# How long to record a resonance

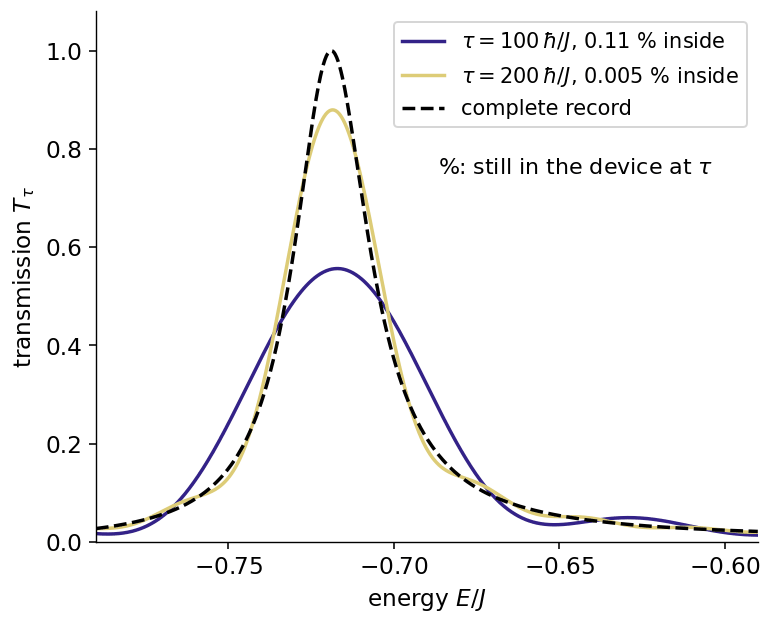

**The need.** In a computer model, a particle starts on one site of a long chain, next to a device of three weakly attached sites. Its wave is recorded just beyond the device until time $\tau$, and this one record gives the transmission at every energy. Choose $\tau$ so that the height of the peak shown is wrong by at most 0.02. Energies are in units of $J$, the hopping strength in the chain, and times in units of $\hbar/J$.

**The expectation to drop.** Many would stop at $\tau=100$: only 0.11 % of the particle is still in the device, so the result should be good to about 0.1 %. Compare the dark blue summit with the dashed one, which belongs to the complete record. Almost half the height is missing.

The percentage refers to the whole particle, whose energies spread over a band $4J$ wide. The dashed peak, measured across at half its height, covers less than a hundredth of that band. Only this small share of the particle builds the peak, and compared with it 0.11 % is not negligible. What is missing is also a piece of wave *amplitude*, which goes as the square root of probability, and the root of a small fraction is a much larger fraction.

**Finding the rule.** Transmission is amplitude squared, so work with roots. Read the height of each solid summit, take the square root and subtract it from 1, the dashed summit's value. You should find about 0.25 missing for dark blue and 0.06 for yellow.

So another 100 time units cut the missing amplitude to about a quarter. This fits a wave leaking out of a resonance, which loses the same fraction in each equal stretch of time. Continue the rule:

| $\tau$ | missing amplitude | peak height | error |
|---|---|---|---|
| 300 | $0.25^3\approx0.016$ | $0.984^2\approx0.968$ | 0.032 |
| 400 | $0.25^4\approx0.004$ | $0.996^2\approx0.992$ | 0.008 |

**The choice: $\tau=400\,\hbar/J$.** An error of 0.02 in height allows 0.01 in amplitude, which the rule reaches at $\tau\approx330$. The choice therefore leaves about 70 time units in reserve, and the expected error is less than half of what is allowed.

**Using it elsewhere.** The leak rate sets the width of the peak as well as the recording time. For a similar isolated peak half as wide, plan on $\tau=800$, however little of the particle seems to be left inside at 400.